Conventions. J_ν and Y_ν are the Bessel functions of the first and second kind, of real order ν > 0. A prime denotes the derivative of a function with respect to its argument. Ai is the standard solution of Airy's equation W″ = wW that decays for w → +∞. Its zeros are written w = −a_p, with 0 < a₁ < a₂ < …, and its asymptotic forms for w → +∞ are

Ai(w) ≈ exp[−(2/3)w^(3/2)] / (2√π w^(1/4)),
Ai(−w) ≈ cos[(2/3)w^(3/2) − π/4] / (√π w^(1/4)).   (1)

Problem 1. The radial equation as a turning-point problem

A wave obeys ∇²Φ + k²Φ = 0 with constant k > 0 and is regular at the origin. Write Φ as u(r)/r times a spherical harmonic of degree l. Express u through a Bessel function, bring Bessel's equation to a form without a first derivative, and locate the turning point.

Solution. Separation of the angles gives

u″ + [k² − l(l+1)/r²]u = 0.   (2)

Put u = √r y(ρ) with ρ = kr. Then u″ = √r [k²y″ + ky′/r − y/(4r²)], and (2) becomes

ρ²y″ + ρy′ + (ρ² − ν²)y = 0,   ν² = l(l+1) + 1/4.   (3)

This is Bessel's equation of order ν = l + 1/2, and its regular solution is y = J_ν(ρ).

Now set ρ = νz and z = e^(−s). Since ρ d/dρ = −d/ds, the first two terms of (3) combine into d²y/ds²:

d²y/ds² = ν²(1 − z²)y.   (4)

The origin has moved to s = +∞, and the order appears as an overall factor ν². The coefficient 1 − z² has one simple zero, at z = 1 or r = ν/k. The range z < 1 is the centrifugal barrier. For z > 1 the solution oscillates, with the WKB phase element ν√(z² − 1)|ds| = √(k² − ν²/r²) dr. The substitution has thus produced Langer's replacement of l(l+1) by (l + 1/2)².

Problem 2. Mapping onto Airy's equation

Find a variable ζ(z) and an amplitude factor that turn (4) into Airy's equation, apart from a remainder independent of ν.

Solution. Let g² = dζ/ds > 0, regard g as a function of ζ, and write y = W(ζ)/g. With d/ds = g² d/dζ,

dy/ds = gW′ − g′W,   d²y/ds² = g²(gW″ − g″W).

No term in W′ survives in the second derivative, and (4) becomes W″ = [ν²(1 − z²)/g⁴ + g″/g]W. Choose ζ so that

g⁴ = (dζ/ds)² = (1 − z²)/ζ.   (5)

The equation is then

W″ = (ν²ζ + ψ)W,   ψ = g″/g.   (6)

For g to be finite and nonzero at the turning point, ζ must vanish there. Integrating (5) from z = 1 with ds = −dz/z gives, for 0 < z ≤ 1,

(2/3)ζ^(3/2) = ξ(z) = ln[(1 + √(1 − z²))/z] − √(1 − z²),   (7)

and for z ≥ 1,

(2/3)(−ζ)^(3/2) = η(z) = √(z² − 1) − arccos(1/z).   (8)

Both expressions vanish at z = 1, and their derivatives are dξ/dz = −√(1 − z²)/z and dη/dz = √(z² − 1)/z, as (5) requires. As z runs from 0 to ∞, ζ falls monotonically from +∞ to −∞. It has the sign of 1 − z², so g is real and positive throughout. Neither ζ nor ψ contains ν.

Problem 3. The turning point and the remainder

Expand z in powers of t = 2^(−1/3)ζ through third order. Find ψ at ζ = 0 and its behaviour for ζ → ±∞.

Solution. Near s = 0 the function 1 − e^(−2s) is 2s times an analytic function equal to 1 at s = 0. Hence ξ is (2√2/3)s^(3/2) times such a function, and ζ is analytic in s and begins with 2^(1/3)s. We may therefore write z = 1 − t + bt² + dt³ + …. In terms of t, equation (5) reads

2tz² = (1 − z²)(dz/dt)².

The two sides expand as

2t − 4t² + 2(1 + 2b)t³ + …,
2t − (1 + 10b)t² + (16b² + 6b − 14d)t³ + ….

The t² terms give b = 3/10, and the t³ terms then give d = 1/350:

z = 1 − t + (3/10)t² + t³/350 + O(t⁴).   (9)

From g² = −2^(1/3) z/(dz/dt) it follows that

g² = 2^(1/3)[1 − (2/5)t + (12/175)t² + …],
g = 2^(1/6)[1 − t/5 + t²/70 + …].

Since d²/dζ² = 2^(−2/3) d²/dt², the remainder at the turning point is finite:

ψ(0) = 2^(1/3)/70.   (10)

For general ζ, use dz/dζ = −z/g² and differentiate the logarithm of (5). This gives g′/g = M − 1/(4ζ), with M = z²/[2g²(1 − z²)]. A further differentiation gives M′ = M/(2ζ) − 2M² − 4M²/z². Therefore

ψ = (g′/g)′ + (g′/g)² = 5/(16ζ²) − ζz²(z² + 4)/[4(1 − z²)³].

For z → 0 the second term vanishes exponentially in ζ^(3/2), so ζ²ψ → 5/16. For z → ∞, equation (8) gives z² ≈ (4/9)|ζ|³, so ζ²ψ → 5/16 − 9/16 = −1/4. Thus ψ is continuous on the whole ζ axis, and the integral of |ψ|/√|ζ| over that axis converges.

Problem 4. The uniform approximation

Select the solution of (6) that represents J_ν(νz) and normalise it.

Solution. With w = ν^(2/3)ζ, equation (6) becomes d²W/dw² = (w + ν^(−4/3)ψ)W. Dropping ψ leaves Airy's equation. Since J_ν vanishes as z → 0, we need the solution that decays for ζ → +∞.

Olver's theorem for a simple turning point applies when ψ is continuous and the integral of |ψ|/√|ζ| converges, which Problem 3 has established. It states that the decaying solution is a multiple of Ai(ν^(2/3)ζ), with an error O(1/ν) uniformly in ζ. The error is measured relative to Ai for ζ ≥ 0 and relative to the envelope of its oscillation for ζ < 0. Hence

J_ν(νz) ≈ C [ζ/(1 − z²)]^(1/4) Ai(ν^(2/3)ζ).

Fix C at z → 0. There (7) gives ξ ≈ ln(2/z) − 1, and by (1) the right side tends to

C (ez/2)^ν / (2√π ν^(1/6)).

The first term of the power series of J_ν, with Stirling's formula for large ν, is

(νz/2)^ν / Γ(ν + 1) ≈ (ez/2)^ν / √(2πν).

The two agree for C = √2 ν^(−1/3). Taking √2 inside the fourth root gives the result

J_ν(νz) ≈ [4ζ/(1 − z²)]^(1/4) ν^(−1/3) Ai(ν^(2/3)ζ),   (11)

for large ν and all z > 0, with ζ from (7) or (8). As z → 0, the ratio of (11) to J_ν tends to Γ(ν + 1)/[√(2πν)(ν/e)^ν], which by Stirling's series is 1 + 1/(12ν) + O(ν^(−2)).

Problem 5. Limits and a numerical check

Reduce (11) in the barrier, at the turning point and in the oscillating region. Compare the results with J_ν for l = 10.

Solution. Where ν^(2/3)|ζ| is large, insert (1) into (11). The factors |ζ|^(1/4) cancel and leave the WKB forms

J_ν(νz) ≈ e^(−νξ) / [√(2πν) (1 − z²)^(1/4)]   for z < 1,
J_ν(νz) ≈ √(2/(πν)) cos(νη − π/4) / (z² − 1)^(1/4)   for z > 1.   (12)

Both diverge at z = 1. The prefactor of (11) equals √2/g and tends to 2^(1/3) there, so

J_ν(ν) ≈ 2^(1/3) Ai(0) ν^(−1/3) = 0.4473 ν^(−1/3).

By (9), the transition zone |w| ≲ 1 has a width of order ν^(−2/3) in z. For ν = 10.5 the values are:

z | J_ν(νz) | uniform (11) | deviation of (11), % | WKB (12)
0.3 | 7.9692 × 10⁻⁶ | 7.9953 × 10⁻⁶ | 0.33 | 8.050 × 10⁻⁶
0.6 | 0.0058592 | 0.0058700 | 0.19 | 0.005985
0.9 | 0.12022 | 0.12033 | 0.090 | 0.1343
1 | 0.20415 | 0.20427 | 0.061 | divergent
1.2 | 0.29440 | 0.29438 | −0.0057 | 0.3022
2 | 0.18581 | 0.18579 | −0.012 | 0.1857

At each listed point the deviation of (11) is smaller in magnitude than 1/(12ν) = 0.79 %.

Problem 6. The zeros

Find the p-th positive zero j_p of J_ν for fixed p and large ν through the term in ν^(−1/3), and determine the next term. Give the energy levels of a hard spherical well.

Solution. The prefactor of (11) has no zero, so the zeros lie at ν^(2/3)ζ = −a_p. Define

A_p = 2^(−1/3)a_p,   τ = A_p ν^(−2/3).

Then t = −τ, and (9) gives z = 1 + τ + (3/10)τ² − τ³/350 + …. Multiplication by ν yields

j_p = ν + A_p ν^(1/3) + (3/10)A_p² ν^(−1/3) + O(1/ν).   (13)

The first two Airy zeros, found numerically, are a₁ = 2.33811 and a₂ = 4.08795. Hence

j₁ ≈ ν + 1.856 ν^(1/3) + 1.033 ν^(−1/3),
j₂ ≈ ν + 3.245 ν^(1/3) + 3.158 ν^(−1/3).

The term in 1/ν has two sources. The cubic term of (9) contributes −A_p³/(350ν). The remainder ψ contributes as well: in the transition zone it equals ψ(0) to leading order, and ν²ζ + ψ(0) = ν²[ζ + ψ(0)/ν²]. By (10) each zero moves by −1/(70ν²) in t, and so by +1/(70ν) in j_p. The sum is (5 − A_p³)/(350ν), whose coefficient for p = 1 is −0.00397.

The three terms of (13) compare with the numerical first zero as follows:

l | ν | three terms | numerical zero
1 | 1.5 | 4.52685 | 4.49341
10 | 10.5 | 15.03547 | 15.03347
138 | 138.5 | 148.30116 | 148.30110

A particle of mass m in a hard spherical well of radius R obeys (2) with u(R) = 0. Its levels are E = ħ²j_p²/(2mR²), with ν = l + 1/2.

Problem 7. Resonances of a dielectric sphere

A lossless, nonmagnetic sphere of radius R and index n > 1 lies in vacuum. The electric field of a TE mode, or the magnetic field of a TM mode, is u(r)/r times a tangential vector spherical harmonic of degree l ≥ 1. The function u obeys (2) with k = nk₀ inside and k = k₀ outside, where k₀ is the vacuum wavenumber. Continuity of the tangential fields makes u and u′ continuous for TE, and u and u′/ε for TM, with ε the relative permittivity.

Define a resonance as a real k₀ at which the outer solution is √r Y_ν(k₀r) without admixture of J_ν, that is, a scattering phase shift of π/2 modulo π. Find X = nk₀R through order ν^(−2/3), for fixed n and p and large ν.

Solution. Let x = k₀R = X/n. Matching the logarithmic derivatives gives

P[J_ν′(X)/J_ν(X) + 1/(2X)] = Y_ν′(x)/Y_ν(x) + 1/(2x),   (14)

with P = n for TE and P = 1/n for TM. Seek a root X = j_p − δ with δ of order 1. Then X/ν = 1 + τ + O(1/ν), and the terms 1/(2X) and 1/(2x) are O(1/ν).

Outside, x/ν tends to 1/n < 1, so the surface lies within the barrier of the outer equation. There Y_ν has Debye's form, the second WKB solution, proportional to e^(+νξ)/(1 − z²)^(1/4) with z = x/ν. Using dξ/dz from Problem 2,

Y_ν′/Y_ν = −κ + O(1/ν),
κ = √(ν²/x² − 1) = √(n² − 1) [1 − n²τ/(n² − 1)] + O(1/ν).

Inside, within a distance of order 1 from j_p, we have 1 − ν²/ρ² = 2τ + O(1/ν). Equation (3) reduces to y″ + 2τy = 0 up to terms O(1/ν), so J_ν is proportional to sin[√(2τ)(ρ − j_p)]. Therefore

J_ν(X)/J_ν′(X) = −tan[√(2τ) δ]/√(2τ) + O(1/ν) = −δ[1 + (2/3)τδ²] + O(1/ν).

With δ₀ = P/√(n² − 1), condition (14) becomes

δ[1 + (2/3)τδ²] = δ₀[1 + n²τ/(n² − 1)] + O(1/ν).

To first order in τ its solution is δ = δ₀[1 + τ(n² − 2P²/3)/(n² − 1)]. Subtracting this from (13) gives

X = ν + A_p ν^(1/3) − P/√(n² − 1) + (3/10)A_p² ν^(−1/3) − A_p P(n² − 2P²/3)(n² − 1)^(−3/2) ν^(−2/3) + O(1/ν).   (15)

The vacuum wavelength is λ = 2πnR/X. Because δ₀ is larger for TE than for TM by the factor n², the TE resonance has the longer wavelength at given p and large l.

Problem 8. Whispering-gallery modes of a silica microsphere

Model a silica microsphere as the sphere of Problem 7, with radius R = 25 μm and an assumed index n = 1.45 that is independent of wavelength. All results below are those of this model. For l = 138, find (a) the TE and TM wavelengths for p = 1 and 2, (b) the frequency spacing between the TE modes l and l + 1 with p = 1, and (c) the radial extent of the TE mode with p = 1.

Solution. (a) Here ν = 138.5. For TE and p = 1 the five terms of (15) are

X = 138.5 + 9.601 − 1.381 + 0.200 − 0.061 = 146.859.

The table lists the four modes, together with the wavelengths from numerical roots of (14).

mode | X from (15) | λ from (15), nm | λ from (14), nm
TE, p = 1 | 146.859 | 1550.91 | 1550.94
TM, p = 1 | 147.571 | 1543.43 | 1543.52
TE, p = 2 | 154.410 | 1475.07 | 1475.16
TM, p = 2 | 155.112 | 1468.39 | 1468.65

The largest relative difference between the two wavelength columns is 1.7 × 10⁻⁴. A hard wall, X = j₁, would give 1535.8 nm, so penetration of the field into the vacuum lengthens the first TE wavelength by 15.1 nm.

(b) The frequency is f = cX/(2πnR), with c the speed of light in vacuum. From (15), dX/dν = 1 + τ/3 + O(ν^(−4/3)), so

Δf ≈ [c/(2πnR)](1 + τ/3) = 1.347 THz,

where τ = 0.0693. The numerical roots of (14) for l and l + 1 give 1.346 THz.

(c) Inside the sphere z = Xr/(νR), and the electric field is proportional to J_ν(νz)/√r. The turning point z = 1 lies at

r_t = νR/X = 23.58 μm.

The prefactor of (11) and the factor 1/√r vary on a scale of order 1 in z, while the Airy function varies on the scale ν^(−2/3). To leading order the field therefore peaks at the first maximum of Ai, at w = −β with β = 1.0188. By (9) this is

r_max ≈ (R/X)[ν + 2^(−1/3)βν^(1/3)] = 24.29 μm.

Numerical maximisation of J_ν(νz)/√r gives 24.28 μm. Formula (11) supplies the amplitude on both sides of the turning point. Relative to its value at the surface, the field is 2.40 at r_max and 2.33 × 10⁻⁴ at r = 0.8 R, within the centrifugal barrier.

Outside, the field falls off at the surface with the local decay length 1/(k₀κ) = 265 nm, and the outer barrier extends to r = ν/k₀ = 34.2 μm. The mode thus oscillates in a shell of thickness R − r_t = 1.42 μm between the two barriers, with its maximum 0.71 μm below the surface.

The confinement between two barriers found in (c) appears in the radial field, plotted relative to its surface value as J_ν(nk₀r)/√r inside and Y_ν(k₀r)/√r outside, for the TE modes with l = 138 and n = 1.45 at the numerical roots of (14). The field with p = 1 has a single maximum between its turning point, r_t/R = 0.943, and the surface, and it decays into the barrier on either side. The mode with p = 2 has its turning point deeper in the sphere, at r/R = 0.897, and one node within its wider shell.

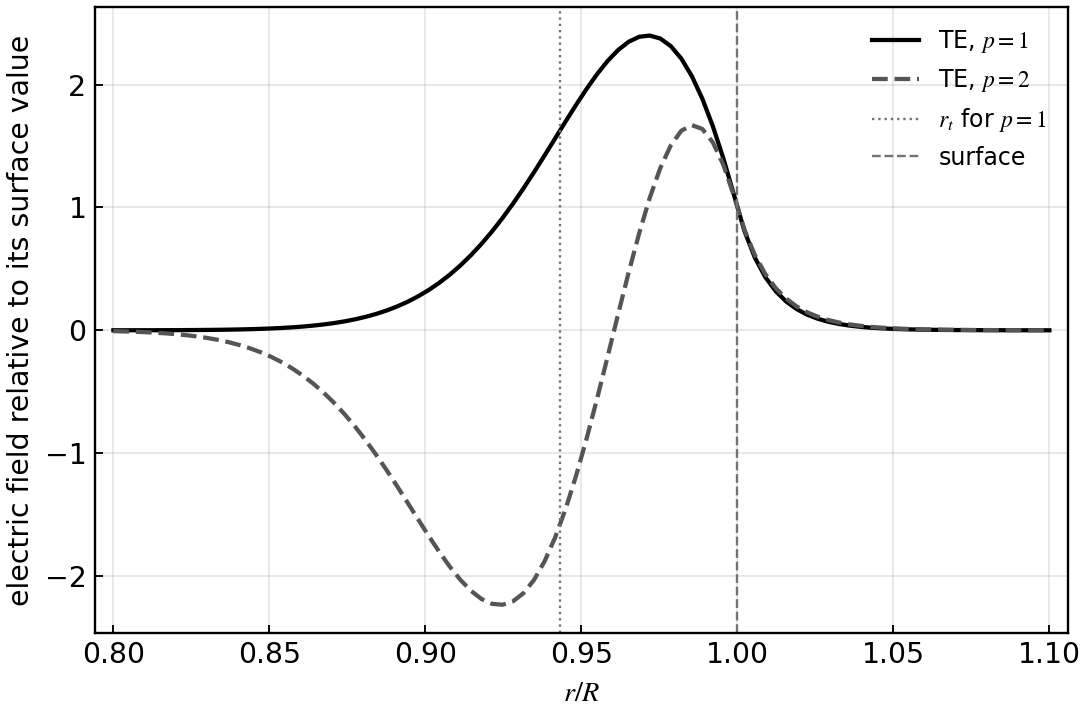

